Light-induced gap at a Dirac point: the mass term is half the gap

1. Model and conventions

Circularly polarized light adds a mass term −mσz to the Hamiltonian of a Dirac point. This term splits the levels by 2m. The attempt in Section 2 quotes the splitting as m and is wrong.

Take a model three-dimensional Dirac semimetal with one isotropic node. The node consists of two uncoupled 2 × 2 blocks of chirality χ = +1 and χ = −1:

H(t) = χv σ·(ħk + eA(t)),   A(t) = A₀(cos ωt, sin ωt, 0).   (1)

Here v is the band velocity, σ = (σx, σy, σz) are the Pauli matrices, k is the wave vector measured from the node, and the electron charge is −e. The electrons neither interact nor scatter. The light travels along z. Its electric field inside the sample is taken as uniform, with constant magnitude E₀ = ωA₀. Define two energies:

g = evA₀ = evE₀/ω,   m = g²/(ħω) = (evE₀)²/(ħω³).   (2)

We require g < ħω/2 throughout.

A periodic Hamiltonian has quasi-energies ε in place of energies. Over one period T = 2π/ω, a Floquet state is multiplied by exp(−iεT/ħ). This fixes ε up to multiples of ħω, and we choose it between −ħω/2 and ħω/2.

Two quantities are sought. The gap Δ is the difference between the upper and lower quasi-energies at k = 0. The separation K is the distance in k between the Weyl nodes, the points to which the light moves the band crossings of the two blocks.

The model has an assumed velocity v = 1.0 × 10⁶ m/s. It is driven at a photon energy of 120 meV with E₀ = 3.0 × 10⁶ V/m, so that g = 16.5 meV and g/(ħω) = 0.137. All numbers below belong to this model.

2. The wrong attempt

Step 1. Write H(t) = H₀ + H₊ exp(iωt) + H₋ exp(−iωt). Equation (1) gives

H₀ = χħv σ·k,   H± = (χg/2)(σx ∓ iσy).

Step 2. For g and ħv|k| small compared with ħω, the high-frequency (van Vleck) expansion to first order in 1/ω replaces H(t) by the static Hamiltonian H₀ + [H₊, H₋]/(ħω). Since [σx, σy] = 2iσz and χ² = 1, the commutator is −g²σz. Hence

H_eff = χħv σ·k − mσz.   (3)

Step 3 (wrong). "The light has added a term of size m, so the gap is m":

Δ_wrong = m = 2.26 meV.

Step 4. Without light, the two bands on the kz axis are 2ħv|kz| apart. A node lies where this splitting cancels the light-induced one, at kz = χΔ/(2ħv). The two nodes are therefore Δ/(ħv) apart, and Step 3 gives the wrong answer

K_wrong = m/(ħv) = 3.43 × 10⁶ m⁻¹.

3. The symptom

At a node the two levels of a block must coincide. Put the predicted position, kx = ky = 0 and kz = χm/(2ħv), back into equation (3):

H_eff = (m/2 − m)σz = −(m/2)σz.

The levels are +m/2 and −m/2. They are still 2.26 meV apart at the point where they were supposed to touch. The answer contradicts the Hamiltonian from which it was drawn, so the fault lies after Step 2.

4. The faulty line

Step 3 takes a matrix coefficient for a level spacing. At k = 0, equation (3) is a diagonal matrix with entries −m and +m. One level moves down by m and the other moves up by m. The mass term is the distance from midgap to either level, and the gap is the distance between the levels, 2m.

5. The mended derivation

The square of d·σ is |d|² times the unit matrix for any real vector d, and its trace is zero. Its eigenvalues are therefore ±|d|. For equation (3) this gives

ε = ±√[(ħv)²(kx² + ky²) + (χħvkz − m)²].   (4)

The levels at k = 0 are ±m, and the square root vanishes at kx = ky = 0, kz = χm/(ħv). To first order in 1/ω,

Δ ≈ 2m = 2(evE₀)²/(ħω³),   K ≈ 2m/(ħv).   (5)

The three-dimensional spectrum remains gapless. The two blocks move their crossings in opposite directions along the beam, and Δ is the splitting left at the original node.

On the kz axis the problem can also be solved without the expansion. Substitute ψ = exp(−iωtσz/2)φ into the Schrödinger equation. In this frame, which rotates with the field, φ evolves under the static Hamiltonian

H_rot = χgσx + (χħvkz − ħω/2)σz.

Its eigenvalues are ±λ, with

λ = √[g² + (ħω/2 − χħvkz)²].

After one period the rotation exp(−iωtσz/2) equals −1, which shifts each quasi-energy by ħω/2. Up to multiples of ħω, the quasi-energies are then ±(λ − ħω/2). Their difference at k = 0 is

Δ = √[(ħω)² + 4g²] − ħω.   (6)

The levels cross where λ = ħω/2. The root that returns to k = 0 as the light is turned off is χħvkz = ħω/2 − √[(ħω/2)² − g²]. The two nodes are thus separated by

K = {ħω − √[(ħω)² − 4g²]}/(ħv).   (7)

Isolating the square roots in equations (6) and (7), squaring, and using g² = mħω gives

Δ = 2m − Δ²/(2ħω),   ħvK = 2m + (ħvK)²/(2ħω).   (8)

Both Δ/(ħω) and ħvK/(ħω) tend to zero with g/(ħω), so equation (8) reduces to equation (5) in a weak field. This confirms the factor 2 by a second route.

6. The same mass term in a two-dimensional channel

Take a model honeycomb channel with two valleys, τ = +1 and τ = −1, where σ acts on the two sublattices:

H(t) = v[τσx(ħkx + eAx) + σy(ħky + eAy)].

Now H± = (g/2)(τσx ∓ iσy), and the commutator is −τg²σz. The effective Hamiltonian is d·σ with d = (τħvkx, ħvky, −τm). The mass is opposite in the two valleys. There is no kz to cancel it, so each valley of this effective Hamiltonian has a band gap of 2m.

Define the Berry connection of a band state u as i⟨u|∇u⟩, with the gradient taken in k, and let b = d/|d|. The Berry curvature of the lower band is

Ω = ½ b·(∂b/∂kx × ∂b/∂ky) = −m(ħv)²/{2[m² + (ħvk)²]^(3/2)}.

The valley sign has dropped out, because it enters once through the kinetic term and once through the mass. The integral of Ω/(2π) over the plane is −1/2 for each valley. If the two valleys supply all the curvature of this band, its Chern number is −1 per spin. Reversing the circular polarization exchanges H₊ and H₋ and gives +1. The Chern number does not depend on the size of m, so checking it cannot reveal the lost factor.

7. The size of the error

For the model semimetal, the three routes give:

Wrong attempt: Δ = 2.26 meV, K = 3.43 × 10⁶ m⁻¹.
First order, equation (5): Δ = 4.51 meV, K = 6.86 × 10⁶ m⁻¹.
Rotating frame, equations (6) and (7): Δ = 4.43 meV, K = 6.99 × 10⁶ m⁻¹.

Measured against the rotating-frame values, the wrong attempt is 49.1% too low in the gap and 51.0% too low in the node separation. The first-order result is 1.8% too high in the gap and 1.9% too low in the separation. By equation (8), weakening the field removes the first-order error, while the ratios Δ/Δ_wrong and K/K_wrong tend to 2.

How well does the factor 2 hold as the field grows? The plot shows the rotating-frame ratios Δ/Δ_wrong and K/K_wrong against E₀, at fixed ħω = 120 meV and v = 1.0 × 10⁶ m/s. Both start from the first-order value 2, the gap falling below it and the node separation rising above it, and neither comes near the value 1 that the wrong attempt predicts.

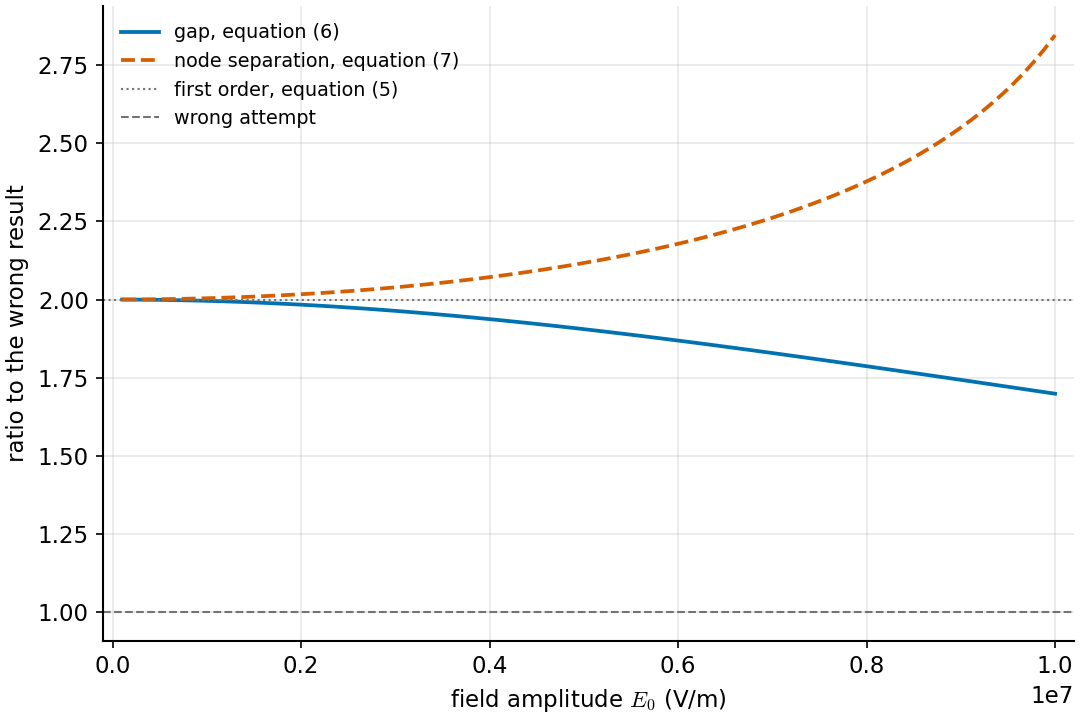

The slip also affects the choice of drive for a target gap Δ. Equation (6) requires g² = Δ(Δ + 2ħω)/4, whereas the wrong formula asks for g² = Δħω. It therefore overstates E₀² by the factor 4ħω/(2ħω + Δ).

For a target of 5 meV at the same photon energy, the required field is 3.19 × 10⁶ V/m. The wrong formula calls for 4.47 × 10⁶ V/m, which is 1.96 times the required E₀². That field produces a gap of 9.61 meV instead of 5 meV.